# Which line belongs to the slower orbit?

Two holes of equal energy circle in a magnetic field along [001]. They belong to different valence bands of an unstrained cubic semiconductor, described by a six-band Luttinger–Kohn model; their motion is semiclassical, without scattering, in the plane $k_z=0$.

Cover panel (c) and the legend in (d). From the two lines in (d) alone, decide which belongs to the slower hole. Both start on the positive $k_x$ axis: where is the faster one when the slower first completes its circuit?

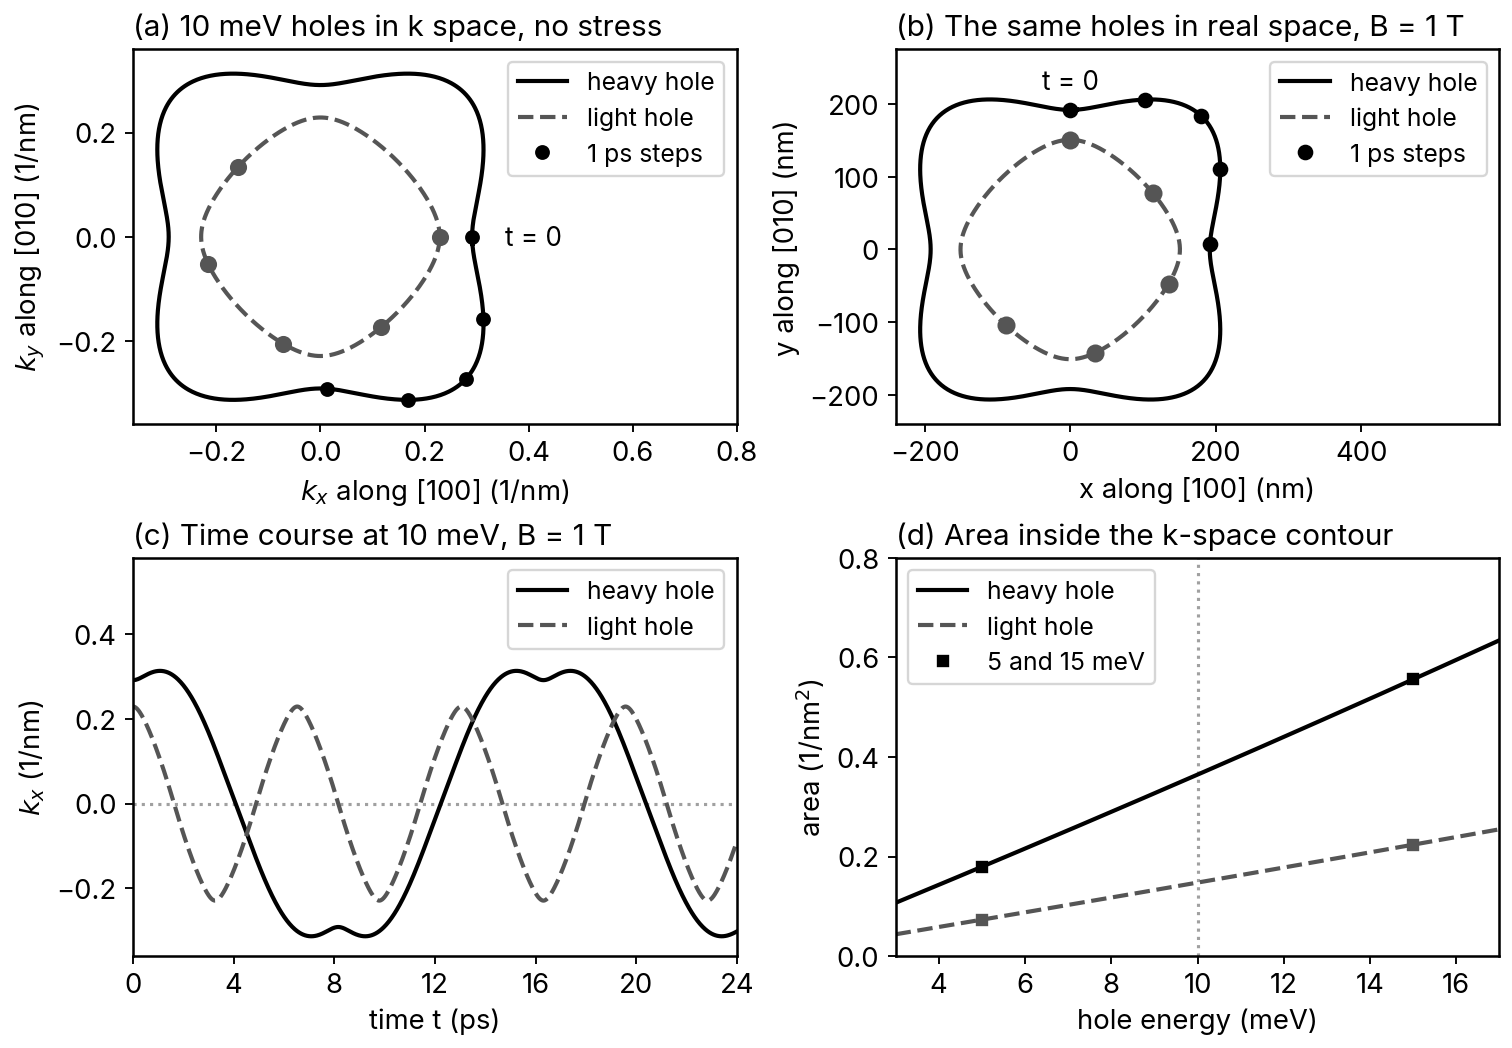

**Reasoning.** The field drives a hole along its contour at a rate proportional to its velocity, and so to the energy gradient in $k$ space. Where the gradient is small, the hole is slow and neighbouring energy contours lie far apart. Summed around the orbit, this gives the period

$$T=\frac{\hbar^2}{eB}\frac{dA}{dE},$$

with $A$ the enclosed area, $E$ the hole energy and $B$ the field.

The steeper line therefore belongs to the slower hole. Between the squares, the lines rise by about 0.38 and 0.15 nm⁻², a ratio of 2.5. The faster hole has made two and a half turns, so it is on the negative $k_x$ axis.

Uncover (c). Find the solid curve's first return to the dip between two humps, then look straight down at the dashed curve.

A run of the calculation behind this took 0.1 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
